# Freezing of a metal film through an oxide: kinetic and thermal resistance in series

## Problem

A laser pulse has melted a metal film of thickness $d$ on an oxide layer of thickness $w$ over a silicon wafer, the geometry of aluminium on silicon dioxide. At $t=0$ the pulse is over, the film is liquid at its melting temperature $T_m$, and a plane solid front starts at the oxide and moves up into the melt.

**Premises.**

- The whole film, solid and liquid, has one temperature $T_i(t)$. Its upper surface is insulated.
- Both phases have the same density $\rho$ and the same heat capacity $c$ per volume. $L$ is the latent heat per mass, so $\rho L$ is the latent heat per volume of metal.
- The front velocity $v$ is measured relative to the solid, is positive for freezing, and obeys $v=M(T_m-T_i)$ with constant $M$.
- The oxide has constant conductivity $K$ and stores no heat. The wafer surface below it stays at $T_0<T_m$. The boundaries of the oxide add no thermal resistance.

**Data.** The stack has $w=$ 300 nm, $d=$ 1000 nm and $T_0=$ 300 K. The other parameters are assumed, so the numerical results belong to this model stack:

| Assumed parameter | Value |
|---|---|
| $T_m$ | 900 K |
| $\rho L$ | 10⁹ J/m³ |
| $c$ | 3 × 10⁶ J/(m³ K) |
| $K$ | 1.5 W/(m K) |
| $M$ | 0.1 m/(s K) |

**Tasks.**

1. Find $T_i(t)$ and $v(t)$ in closed form. (6 marks)
2. Find the stationary velocity and evaluate it. (4 marks)
3. Show that the front comes close to this velocity before the film is frozen. (3 marks)
4. Compare doubling $M$ with halving $w$. (3 marks)
5. Compare the model with a continuous oxide layer that can store heat. (4 marks)

## Solution

### 1. One temperature, one equation

Per unit area, the front releases heat at the rate $\rho L v$, and the oxide carries away $K(T_i-T_0)/w$. The difference heats the film:

$$c\,d\,\frac{dT_i}{dt}=\rho L M(T_m-T_i)-\frac{K}{w}(T_i-T_0).$$

With the undercooling $u=T_m-T_i$ this becomes

$$c\,d\,\frac{du}{dt}=\frac{K}{w}(T_m-T_0)-\left(\rho L M+\frac{K}{w}\right)u .$$

The equation is linear with constant coefficients, and $u(0)=0$. Hence

$$u(t)=u_\infty\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{c\,d}{\rho L M+K/w},\qquad u_\infty=\frac{T_m-T_0}{1+\rho L M w/K}.$$

The film temperature is $T_i=T_m-u$, and the velocity is $v(t)=M u(t)$. Both hold until the solid thickness reaches $d$.

*Marks: 2 for the balance, 2 for the substitution, 2 for the solution with its initial condition.*

### 2. The series law

The stationary velocity is $v_\infty=Mu_\infty$. Dividing numerator and denominator by $M$ gives

$$\boxed{v_\infty=\frac{T_m-T_0}{\dfrac{1}{M}+\dfrac{\rho L\,w}{K}}}$$

The total temperature drop $T_m-T_0$ drives the velocity through two resistances in series. The kinetic one, $1/M$, takes the drop $T_m-T_i$. The thermal one, $\rho Lw/K$, takes the drop $T_i-T_0$. The metal supplies $\rho L$ because it releases the heat; the oxide supplies $K$ because it conducts the heat.

| Quantity | Value |
|---|---|
| $1/M$ | 10 K s/m |
| $\rho Lw/K$ | 200 K s/m |
| $v_\infty$ | 2.86 m/s |
| $u_\infty$ | 28.6 K |
| $T_i$ in the stationary state | 871.4 K |

The thermal resistance is the larger one, so heat flow controls the regrowth in this stack. The two resistances are equal at the thickness

$$w^*=\frac{K}{M\rho L},$$

which is 15 nm here.

The limits confirm the two regimes. For $w\to0$ the velocity tends to $M(T_m-T_0)$, which is kinetic control. For $M\to\infty$ it tends to $K(T_m-T_0)/(\rho Lw)$, which is thermal control.

The stationary velocity $v_\infty$ is plotted against the oxide thickness $w$ on logarithmic axes, together with its two limits, for fixed $T_m=$ 900 K, $T_0=$ 300 K, $\rho L=$ 10⁹ J/m³, $K=$ 1.5 W/(m K) and $M=$ 0.1 m/(s K). The series law follows the kinetic limit for thin oxides and the thermal limit for thick ones. The two limits cross at $w^*$, where the law gives half of their common value.

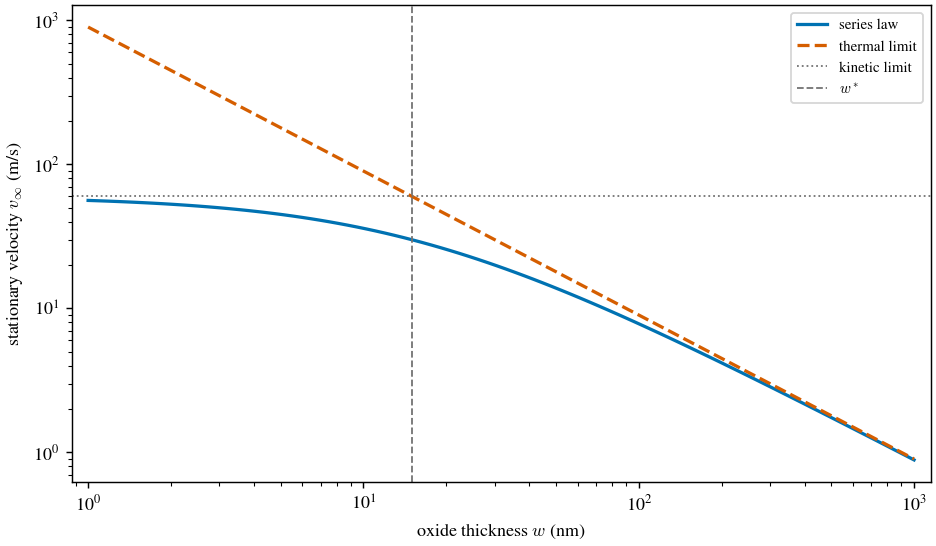

*Marks: 2 for the law, 2 for the values.*

### 3. Approach to the stationary velocity

Integrating $v(t)$ gives the solid thickness

$$h(t)=v_\infty\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

The time constant is $\tau=$ 28.6 ns. At $t=5\tau$ the velocity is 99.3 % of $v_\infty$, and the solid is 327 nm thick. This is less than $d$, so the front comes this close to the stationary velocity while melt remains.

An energy balance checks the solution. The heat that has passed through the oxide up to time $t$ must equal the latent heat released plus the heat given up by cooling the film:

$$\int_0^t\frac{K}{w}\left[T_i(t')-T_0\right]dt'=\rho L\,h(t)+c\,d\,u(t).$$

This follows from integrating the balance of part 1. At $t=5\tau$ both sides equal 412 J/m².

*Marks: 1 for $h(t)$, 1 for the values, 1 for the comparison with $d$.*

### 4. Which parameter controls the velocity?

Differentiating the series law gives

$$\frac{\partial\ln v_\infty}{\partial\ln M}=\frac{1/M}{1/M+\rho Lw/K},\qquad
\frac{\partial\ln v_\infty}{\partial\ln w}=-\frac{\rho Lw/K}{1/M+\rho Lw/K}.$$

Each sensitivity has the magnitude of that resistance's share of the total. The kinetic share is 4.76 %, the thermal share 95.2 %. For the finite changes the law itself gives:

| Case | $v_\infty$ in m/s | $T_m-T_i$ in K |
|---|---|---|
| original stack | 2.86 | 28.6 |
| $M$ doubled | 2.93 | 14.6 |
| $w$ halved | 5.45 | 54.5 |

Halving the oxide thickness raises the velocity more than doubling $M$, because it reduces the larger resistance.

*Marks: 1 for the shares, 2 for the two cases.*

### 5. Comparison with a continuous layer

Let the oxide now be continuous and have its own heat capacity. Let $z$ run from the metal at $z=0$ to the wafer at $z=w$. In the stationary state $\partial T/\partial t=0$, so the heat capacity drops out and the heat equation reduces to $K\,d^2T/dz^2=0$. With $T(0)=T_i$ and $T(w)=T_0$,

$$T(z)=T_i-(T_i-T_0)\frac{z}{w},\qquad -K\frac{dT}{dz}=\frac{K(T_i-T_0)}{w}.$$

This is the flux used in part 1. Setting it equal to $\rho Lv$ gives $T_i-T_0=\rho Lwv/K$, and the kinetic law gives $T_m-T_i=v/M$. Their sum is

$$T_m-T_0=v\left(\frac1M+\frac{\rho Lw}{K}\right),$$

which is the boxed law. The model with one temperature therefore has the same stationary velocity as the continuous layer.

Cutting the layer into slices does not change this result. If there are $n$ equal slices, each has the conductance $nK/w$ and carries the same flux $\rho Lv$. Their $n$ drops of $\rho Lvw/(nK)$ add up to $\rho Lvw/K$.

If $w$ changes with time, take as a further premise that changes of stored heat are left out of the balance. The flux through the layer then equals $\rho Lv$ at each instant, and the same sum gives $v(t)$ with the current thickness $w(t)$. This is the quasi-steady form of the law.

*Marks: 2 for the linear profile and its flux, 1 for the sum of the drops, 1 for the role of stored heat.*